**Problem.** Two 1s electrons share the orbital $e^{-\zeta r}$ around a nucleus of charge $Z$. In this nonrelativistic variational model, their best exponent is $\zeta=Z-5/16$ (atomic units). One electron is removed, and a rigid basis function holds the survivor in the old orbital. Use the curves for Be$^{3+}$ and F$^{8+}$ to find how the energy penalty scales with $Z$. What does this do to a Delta-SCF 1s binding energy, the difference between separately optimized hole-state and ground-state energies?

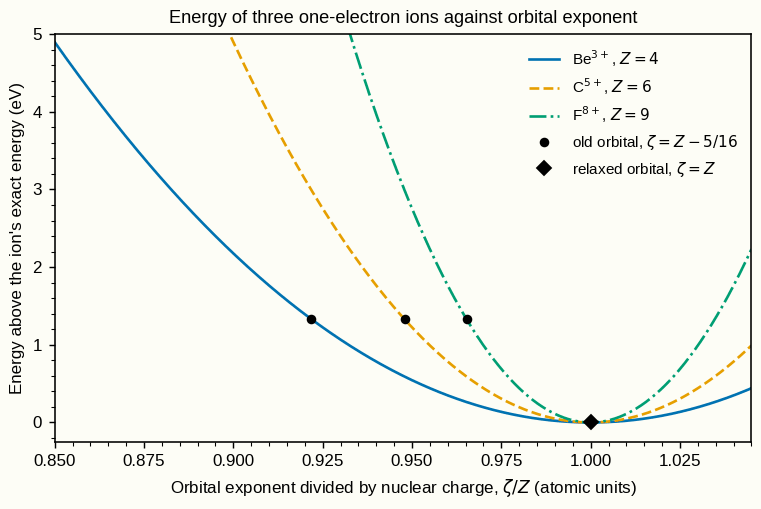

**Solution.** *Stiffness.* Compare the ions at equal fractional mismatch. On the vertical line $\zeta/Z=0.95$, the blue curve reads about 0.55 eV and the teal curve about 2.75 eV. The ratio is 5.0, close to $(9/4)^2=5.06$: the wells stiffen as $Z^2$.

*Displacement.* Now measure horizontally from the diamond to each black dot. The distance is about 0.078 for Be$^{3+}$ and 0.035 for F$^{8+}$. Multiplying by $Z$ gives

$$4\times0.078=0.312,\qquad 9\times0.035=0.315,$$

both $5/16$ within reading accuracy. Losing the partner shifts the optimum exponent by a fixed amount, so the fractional shift falls as $1/Z$.

*Penalty.* A harmonic well costs stiffness times displacement squared:

$$\Delta E\propto Z^2\left(\frac{5/16}{Z}\right)^2=\left(\frac{5}{16}\right)^2 .$$

The nuclear charge drops out, which is why the dots climb three different walls to one height. The orange curve, not used above, confirms it.

*Binding energy.* The old orbital is already optimal for the pair, so the ground state pays nothing and no error cancels. The rigid function therefore overestimates the binding energy by the full height of the dots; read it off the vertical axis. Going to a heavier nucleus makes this error smaller relative to the binding energy, but not smaller in eV.

The single exponential makes the cancellation exact. With the pair's Hartree–Fock orbital, the penalty is somewhat larger and only nearly independent of $Z$.